# Steric saturation of silica by tris(dimethylamino)silane: solution key

## Problem

Tris(dimethylamino)silane arrives at constant low flux on fully hydroxylated silica. The following silicon densities $N$ were made for this exercise and rounded as data are.

| Exposure time $t$ (s) | $N$ (nm$^{-2}$) |
|---:|---:|
| 600 | 1.290 |
| 2400 | 1.355 |
| 9600 | 1.388 |

Each density has an independent standard error $\sigma=$ 0.001 nm$^{-2}$, rounding included. A common calibration factor has a relative standard error $\epsilon=$ 2 %. The arrival rate per area is $J=$ 0.10 nm$^{-2}$ s$^{-1}$, with relative standard error $\epsilon_J=$ 10 %. These errors are mutually independent.

Model the attached molecules as equal discs on a flat, uniformly reactive surface. Arrivals are random and independent. A disc attaches irreversibly, without diffusion, wherever it overlaps no earlier disc; otherwise it leaves. The assumed jamming coverage is $\theta_J=$ 0.547.

Find the approach exponent $p$, the jamming density $N_J$, the disc diameter $d$ and the density of small gaps $g_0$, with standard errors.

## Solution

### 1. The late-time law

A target is a connected region in which the centre of another disc can land. Take the late stage, in which targets are smaller than $d$ across and points in different targets are at least $d$ apart. One arrival then fills one target and leaves the others unchanged.

Let a target have area $h^2$. It survives for a time $t$ with probability $e^{-Jh^2t}$. If $g(h)\,dh$ is the number of targets per surface area with size between $h$ and $h+dh$ at the start of this stage, then

$$N_J-N(t)=\int_0^\infty g(h)e^{-Jh^2t}\,dh .$$

Moving the time origin to the start of exposure leaves the leading term unchanged as $t\to\infty$.

Consider a small target bounded by three exclusion arcs. For fixed side directions, the arcs become straight on the target's scale as it shrinks, and a triangle of height $u$ has area $cu^2$, so $h=\sqrt c\,u$. Assume that the disc positions give $u$ a finite, nonzero density at $u=0$, that averaging over shapes keeps the density of $h$ finite, and that targets with more than three arcs add nothing to this density in the limit $h\to0$. Then $g(h)\to g_0>0$ as $h\to0$. With $g$ bounded, the substitution $y=h\sqrt{Jt}$ gives

$$N_J-N(t)\simeq g_0\int_0^\infty e^{-Jh^2t}\,dh=\frac{g_0}{2}\sqrt{\frac{\pi}{Jt}} .$$

Since $\theta=\pi d^2N/4$, also $\theta_J-\theta\propto t^{-1/2}$.

The exponent depends on the gap statistics as well as on the vanishing areas: $g\propto h^m$ with $m>-1$ would give $p=(m+1)/2$. A finite density at zero size means $m=0$.

### 2. Exponent from the data

Write $N=N_J-Bt^{-p}$. Successive times differ by a factor of 4, so with $D_1=N_2-N_1$ and $D_2=N_3-N_2$,

$$\frac{D_1}{D_2}=4^p,\qquad p=\frac{\ln(D_1/D_2)}{\ln4}.$$

Since $N_2$ enters both differences, first-order error propagation gives

$$\sigma_p=\frac{\sigma}{\ln4}\sqrt{\frac1{D_1^2}+\left(\frac1{D_1}+\frac1{D_2}\right)^2+\frac1{D_2^2}} .$$

The calibration factor cancels. The result is

$$p=0.489\pm0.041.$$

This agrees with $1/2$ within one standard error. The remaining steps set $p=1/2$ and use the leading term at all three times.

### 3. Jamming density and amplitude

Let $b$ be the density still missing at $t_1$. The model values are $N_J-b$, $N_J-b/2$ and $N_J-b/4$. Equal-weight least squares gives

$$N_J=N_3+\frac{N_2-N_1}{2},\qquad b=\frac27(4N_3+N_2-5N_1).$$

Squaring the coefficients of the independent readings gives the reading variances

$$\operatorname{var}N_J=\frac32\sigma^2,\qquad \operatorname{var}b=\frac{24}{7}\sigma^2 .$$

The calibration adds $\epsilon^2N_J^2$ to the first and $\epsilon^2b^2$ to the second. Hence

$$N_J=1.421\pm0.028\ \text{nm}^{-2},$$

$$b=0.1306\pm0.0032\ \text{nm}^{-2}.$$

Do the three readings fall on one straight line against $\sqrt{t_1/t}$, as the late-time law with $p=1/2$ requires? The plot shows them with the least-squares line $N=N_J-b\sqrt{t_1/t}$, in which $N_J$ and $b$ have the values just found and $t_1=$ 600 s. The readings follow the line closely, and it meets the jamming density at infinite time, on the left edge, 0.0325 nm$^{-2}$ above the last reading.

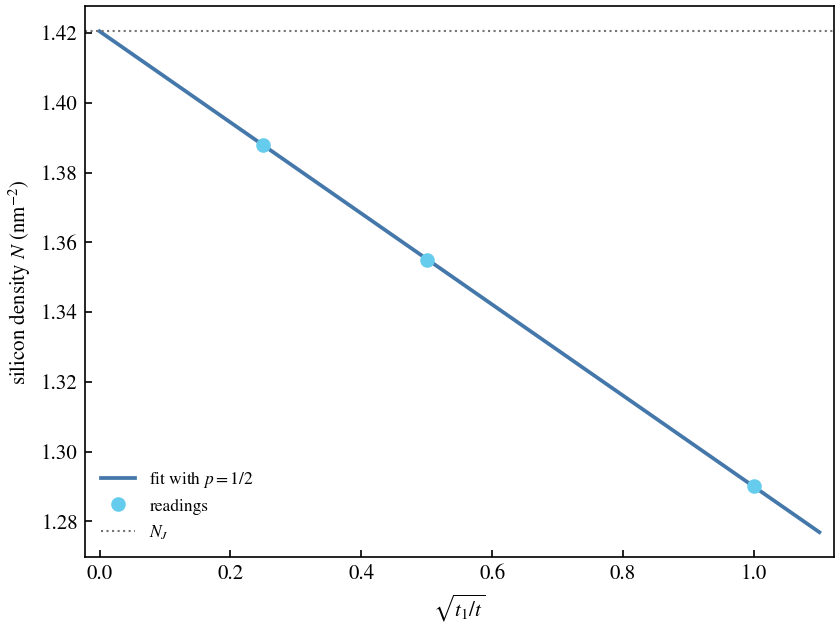

### 4. Disc diameter

From $\theta_J=\pi d^2N_J/4$,

$$d=\sqrt{\frac{4\theta_J}{\pi N_J}},\qquad
\frac{\sigma_d}{d}=\frac12\sqrt{\frac{3\sigma^2}{2N_J^2}+\epsilon^2}.$$

Thus $d=$ 0.700 ± 0.007 nm. The calibration contributes more to this error than the scatter of the readings. The diameter is a model parameter, conditional on the assumed $\theta_J$.

### 5. Density of small gaps

Setting $b=(g_0/2)\sqrt{\pi/(Jt_1)}$ gives

$$g_0=2b\sqrt{\frac{Jt_1}{\pi}},\qquad
\frac{\sigma_{g_0}}{g_0}=\sqrt{\frac{24\sigma^2}{7b^2}+\epsilon^2+\frac{\epsilon_J^2}{4}} .$$

Thus $g_0=$ 1.14 ± 0.06 nm$^{-3}$: a number of gaps per surface area and per unit of $h$. The flux error is the largest contribution.

## Answer

| Quantity | Value | Standard error |
|---|---:|---:|
| $p$ | 0.489 | 0.041 |
| $N_J$ (nm$^{-2}$) | 1.421 | 0.028 |
| $d$ (nm) | 0.700 | 0.007 |
| $g_0$ (nm$^{-3}$) | 1.14 | 0.06 |